Dear colleague,

The valley projection rule puts the two lowest electron valleys of your silicon nanosheet at the same wave number, and effective-mass theory gives them the same energy. The common energy rests on the assumption that each valley is confined independently of the others. I drop that assumption below, derive the splitting that results, and evaluate it for a flat [110] sheet with (001) faces and thickness H = 4 nm.

The rule, and where the assumption enters

My model of silicon is a diamond lattice with cube edge a and cube axes x, y, z. I assume six conduction valleys at ±K₀ along these axes, with K₀ = f·2π/a and 0 < f < 1. Each valley is parabolic, with mass mₗ along its own axis and mₜ < mₗ across it, and energies are counted from the bulk valley bottom. The walls are hard, and there is no strain, electric field, spin–orbit coupling or electron–electron interaction. I take the hole maximum to lie at the zone centre, so the gap is direct when the electron minimum lies there too.

A wire with unit axis vector t and period T is invariant under translation by Tt. This translation multiplies the Bloch wave at a valley centre K by exp(iT K·t), so the valley belongs to the wire wave number

k = K·t modulo 2π/T.

To find the subbands, I write a state as this one Bloch wave times an envelope and require the envelope to vanish on the walls. The assumption enters here: each valley has to meet the boundary condition by itself.

Let q be the envelope's wave number along t. Completing the square in the kinetic energy shifts the transverse wave vector by an amount proportional to q. That shift multiplies the envelope by a phase factor and leaves the wall condition unchanged. What remains is a confinement energy independent of q, plus ħ²q²/(2 t·M·t), where M is the valley's mass tensor. The subband minimum therefore lies at q = 0, which is the projected k.

For a square wire of side s, put ε = ħ²π²/(2s²). In the first two cases below, the confinement energy is ε times the sum of the inverse masses along the two face normals.

• Axis [100], T = a, faces (010) and (001). The y and z valleys project to k = 0 with energy ε(1/mₗ + 1/mₜ). The x valleys project to ±f·2π/T with the higher energy 2ε/mₜ.

• Axis [110], T = a/√2, faces (001) and (1 −1 0). The z valleys project to k = 0 with energy ε(1/mₗ + 1/mₜ). The x and y valleys project to ±(f/2)·2π/T and lie higher by ε(1/mₜ − 1/mₗ)/2.

• Axis [111], T = √3 a. All six valleys project to ±f·2π/T, which is not a multiple of 2π/T.

The first two wires thus have direct gaps, and the third has an indirect one.

I treat your flat sheet as the [110] wire in the limit of infinite width. The z valleys and the x and y valleys then have the confinement energies

E_z = ħ²π²/(2mₗH²),  E_xy = ħ²π²/(2mₜH²).  (1)

In this limit the in-plane wave vector is conserved modulo the sheet's reciprocal lattice, which is spanned by (2π/a)(1, 1) and (2π/a)(1, −1). The four x and y valleys have inequivalent in-plane wave vectors and cannot mix, so I keep E_xy for them. Both z valleys have zero in-plane wave vector, so translation symmetry allows the faces to mix them.

Dropping the assumption

To hold both z valleys in one band, I assume a chain of (001) atomic layers with spacing d = a/4, and define θ = K₀d = fπ/2. The chain has on-site energy u(2 + 4cos²θ), first-neighbour hopping −4u cos θ and second-neighbour hopping u. A wave exp(iφn) on the layers n then has the energy

E(φ) = 4u(cos φ − cos θ)².  (2)

The zeros at φ = ±θ are the two valleys, and their curvature reproduces mₗ when u = ħ²/(8mₗd² sin²θ). I assume that in-plane motion with wave vector k∥ adds ħ²k∥²/(2mₜ) to every state of the chain.

The sheet is a piece of N layers cut from this chain with its parameters unchanged. Count n from the mid-plane, so that n is half-integer for even N, and put P = N + 2. Because the hopping reaches two layers, the amplitude must vanish on the first two missing layers on each side, at |n| = (P − 1)/2 and (P + 1)/2. I place each wall midway between these two layers, so that the thickness means H = Pd.

At an energy slightly above the valley bottom, (2) admits four waves, ±φ₁ and ±φ₂. Write φ₁ = χ − δ and φ₂ = χ + δ. Equal energies require cos φ₁ + cos φ₂ = 2 cos θ, which gives

cos χ cos δ = cos θ,  E = 4u sin²χ sin²δ.  (3)

The cut chain is mirror symmetric, so its states are even (p = +1) or odd (p = −1). For an even state A cos φ₁n + B cos φ₂n, the sum and the difference of the two wall conditions are

A cos(Pφ₁/2) cos(φ₁/2) + B cos(Pφ₂/2) cos(φ₂/2) = 0,

A sin(Pφ₁/2) sin(φ₁/2) + B sin(Pφ₂/2) sin(φ₂/2) = 0.

For an odd state, built from sines, cos(Pφ/2) and sin(Pφ/2) exchange places. Setting the determinant to zero and turning products into sums gives, for both parities,

sin(Pδ) sin χ = −p sin(Pχ) sin δ.  (4)

With the right side set to zero, the lowest root is δ = π/P, and (3) returns E_z to leading order in 1/P for both parities. The right side is therefore the coupling that the independent-valley treatment leaves out.

Now expand for large P at fixed θ. By (3), χ − θ is of order 1/P², so χ can be replaced by θ in the first correction. Put δ = (π/P)(1 + η), which makes sin(Pδ) = −πη to first order. Equation (4) then gives η = p sin(Pθ)/(P sin θ). Since E is proportional to δ² at this order and Pθ = K₀H, the two levels are

Eₚ = E_z [1 + 2p (d/H) sin(K₀H)/sin θ + O(d²/H²)].  (5)

Their mean is unchanged to first order, and their separation is

Δ = Δ₀ |sin(K₀H)|,  Δ₀ = 4E_z d/(H sin θ) = 2π²ħ²d/(mₗH³ sin θ).  (6)

The splitting oscillates with thickness under an envelope that falls as 1/H³. The odd state is the lower one when sin(K₀H) is positive.

The size in your sheet

I assume mₗ = 0.9 and mₜ = 0.2 free-electron masses, f = 0.85, and P = 30 layer spacings across the 4 nm, which makes d = 0.133 nm. The results that follow belong to the model with these assumed parameters and abruptly cut faces.

Equation (1) gives E_z = 26.1 meV and E_xy = 118 meV. Equation (6) gives Δ₀ = 3.58 meV and Δ = 2.53 meV, which is 9.7% of E_z, with the odd state lower. Diagonalising the chain of 28 layers directly gives 2.61 meV, so all higher orders together change the splitting by 3%.

Adding or removing one layer at fixed d moves the phase K₀H by θ = 1.34 rad. For the neighbouring thicknesses the results are:

• H = 3.87 nm: Δ = 3.38 meV from (6), and 3.27 meV by diagonalisation.

• H = 4.13 nm: Δ = 1.70 meV from (6), and 1.57 meV by diagonalisation.

Since K₀H = fπP/2, a change in f of 1/P = 0.033 shifts the phase by π/2, the distance from a node of the sine to a crest. The value of Δ thus depends on the assumed f through this phase, while Δ₀ bounds the first-order splitting whatever the phase.

The splitting Δ from (6) is plotted below against the thickness H, together with its envelope Δ₀, at fixed d = 0.133 nm, f = 0.85 and mₗ = 0.9 free-electron masses. The curve treats H as continuous and has nodes every π/K₀ = 0.314 nm, but only whole multiples of d are actual sheets, so a single layer moves Δ across a large part of an oscillation. The three points, from diagonalising the chain for your sheet and its two neighbours, lie close to the first-order curve.

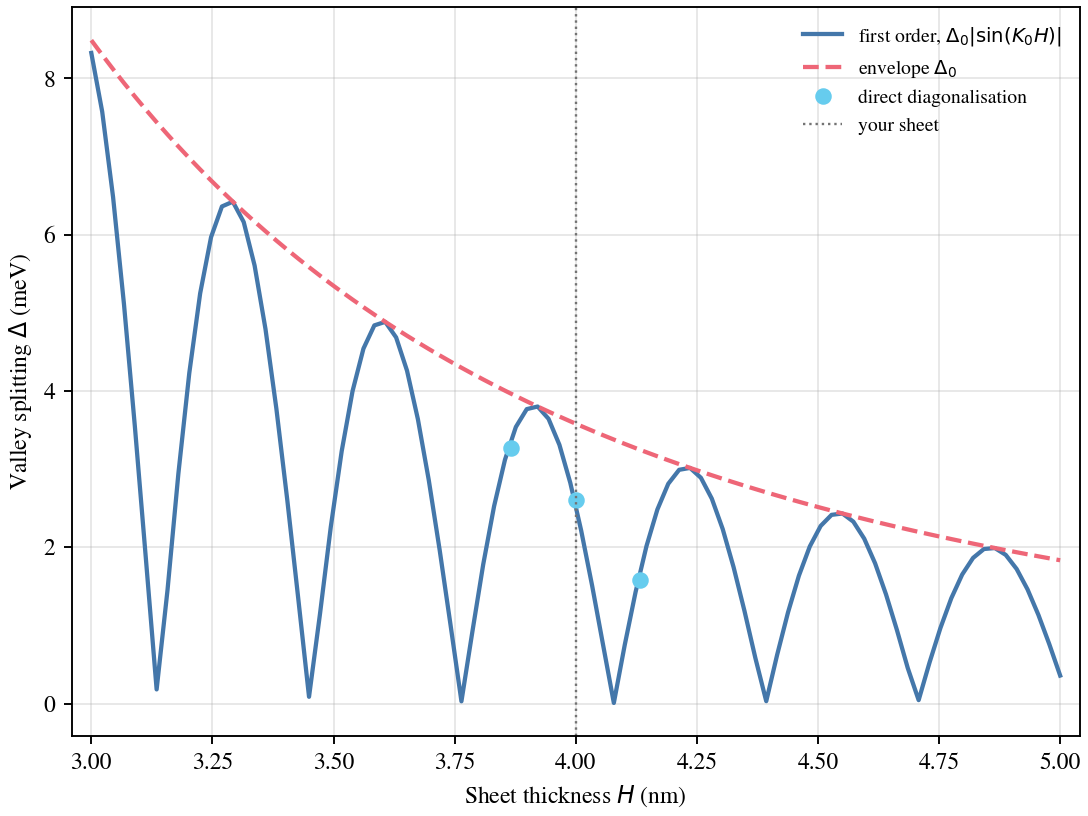

Each of the two levels has the density of states mₜ/(πħ²) per unit area, spin included. At zero temperature the upper level therefore stays empty up to a sheet density mₜΔ/(πħ²) = 2.1 × 10¹¹ cm⁻². At 300 K the thermal energy is E_th = 25.9 meV, and under Boltzmann statistics the lower level holds the fraction 1/[1 + exp(−Δ/E_th)] = 52.4% of the electrons in these two levels.

Both levels keep their minimum at k∥ = 0, because the in-plane energy adds to each of them unchanged. With the hole level held fixed, the correction narrows the gap by Δ/2 = 1.27 meV. That is 0.11% of the bulk silicon gap of 1.12 eV (compiled value at 300 K, Wing 2021). The distance from the lowest level up to the off-centre x and y valleys grows from 91.4 to 92.7 meV. The model sheet therefore keeps its direct gap, and its conduction edge becomes a pair of levels at the zone centre, 2.53 meV apart to first order.